## The thin-trace assumption in the current crowding factor

**Where it enters.** A trace of thickness $t$ and resistivity $\rho$ arrives from $x<0$, covers a bump of equal width at $0\le x\le L$, and ends at $x=L$. Its free faces are insulated. Let $y$ run from the lower face ($y=0$) to the upper face ($y=t$), let $\phi$ be the potential relative to the equipotential bump, and let $I$ be the current per unit width. The density entering the bump is $j(x)=\phi(x,0)/r_c$, and its mean is $I/L$. Charge conservation gives, for the average $\bar\phi$ over the thickness,

$$\bar\phi''=R_s\,j,\qquad R_s=\rho/t .$$

The thin-trace assumption is $\phi(x,0)=\bar\phi(x)$. It closes the equation with the length $L_T=\sqrt{r_c/R_s}$. With $\bar\phi'(0)=-R_sI$ and $\bar\phi'(L)=0$, the ratio of edge density to mean density is

$$K_0=u\coth u,\qquad u=L/L_T .$$

**Dropping it.** Now $\phi$ obeys Laplace's equation, with $\partial_y\phi=\rho j$ at $y=0$ under the bump. Take $t\ll L_T$ and $t\ll L$, and expand in $\delta=(t/L_T)^2=\rho t/r_c$. Away from the entry edge, to leading order,

$$\partial_y\phi=\rho j\,(1-y/t),\qquad \bar\phi-\phi(x,0)=\tfrac13\rho t j .$$

Hence $\lambda^2j''=j$ with $\lambda^2=L_T^2+t^2/3$. Within a distance of order $t$ from the edge this profile fails, but that strip changes the collected current by a fraction of order $\delta\,t/L_T=\delta^{3/2}$. To first order in $\delta$, therefore,

$$j(L)=\frac{I}{\lambda\sinh(L/\lambda)} .$$

The edge density itself follows from

$$F(x)=\int_0^t\left[(\partial_x\phi)^2-(\partial_y\phi)^2\right]dy .$$

Laplace's equation and the insulated upper face give $F'=2\,\partial_x\phi\,\partial_y\phi\,|_{y=0}$. This is zero for $x<0$ and equals $\rho r_c\,(j^2)'$ under the bump. At $x=0$ the jump in $\partial_y\phi$ gives $\partial_x\phi$ a logarithmic, square-integrable singularity, so $F$ is continuous there. Far upstream $F=\rho^2I^2/t$. At $x=L$, where $\partial_x\phi=0$, the profile above gives $F=-\rho^2t\,j(L)^2/3$. Integration from $0$ to $L$ yields

$$j(0)^2=\frac{I^2}{L_T^2}+\left(1+\frac{\delta}{3}\right)j(L)^2 .$$

Since $\lambda^2=L_T^2(1+\delta/3)$, inserting $j(L)$ gives

$$K=\frac{L}{L_T}\coth\frac{L}{\lambda},\qquad \frac{K}{K_0}=1+\varepsilon,\qquad \varepsilon=\frac{\delta\,u}{3\sinh 2u},$$

the last expression to first order in $\delta$. The prefactor keeps $L_T$; the finite thickness enters through the argument of the hyperbolic cotangent.

**Size for a microbump.** Consider a model metal line with $t=2$ µm and a bump with $L=20$ µm. Assume $\rho=2 \times 10^{-8}$ Ω m and $r_c=10^{-12}$ Ω m². Then:

| Quantity | Value |
|---|---|
| $L_T$ | 10 µm |
| $\delta$ | 0.0400 |
| $K_0$ | 2.0746 |
| $K$ | 2.0767 |
| $\varepsilon$ | 0.0977 % |

The correction can be bounded without the assumed $\rho$ and $r_c$. Substituting $\delta=(t/L)^2u^2$ gives

$$\varepsilon=\left(\frac{t}{L}\right)^2\frac{u^3}{3\sinh 2u}.$$

Its maximum lies at the positive root of $3\tanh 2u=2u$, which is $u=1.49$. For this geometry the first-order correction is therefore at most 0.112 %, for any $\rho$ and $r_c$ that satisfy $t\ll L_T$.

$u=L/L_T$ is varied in the plot of the first-order correction $\varepsilon$, with $t=2$ µm and $L=20$ µm held fixed. The correction has a single maximum and falls off on both sides of it. The assumed $\rho$ and $r_c$ place the microbump at $u=2$, slightly beyond the maximum.

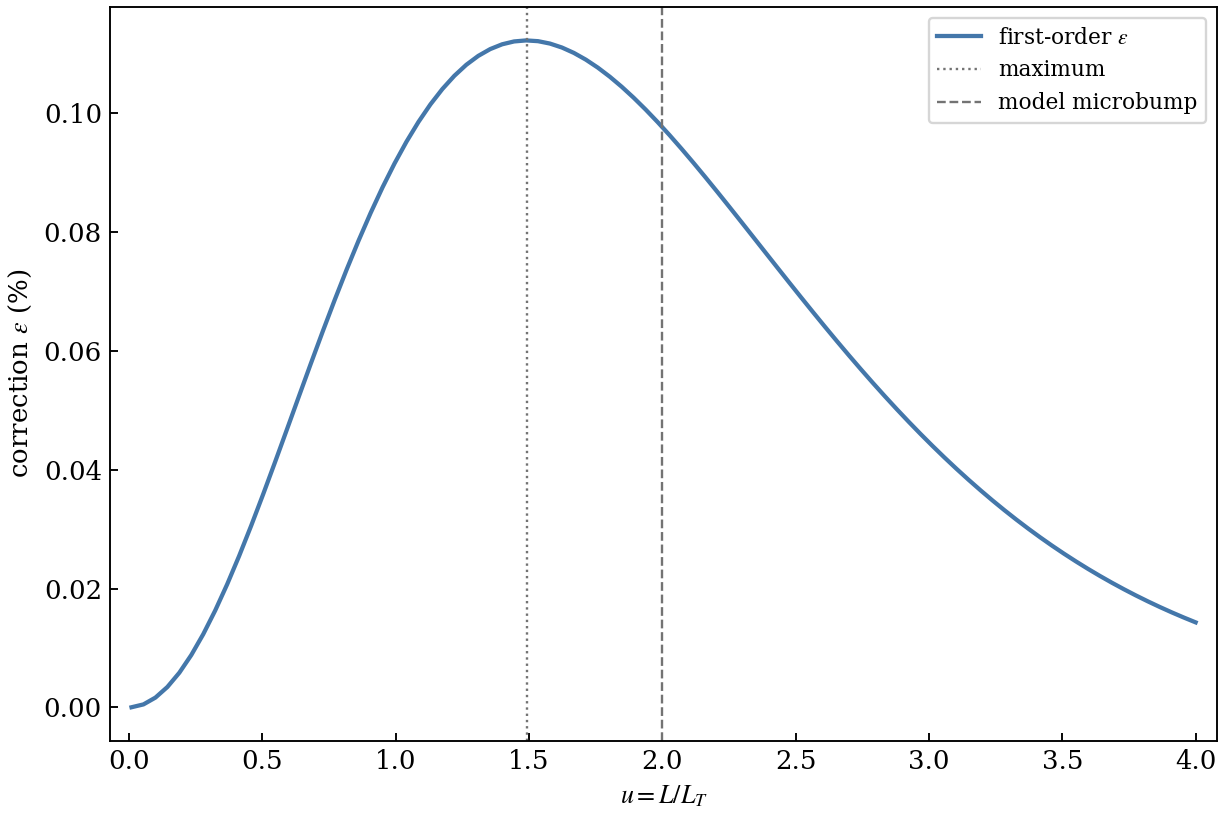

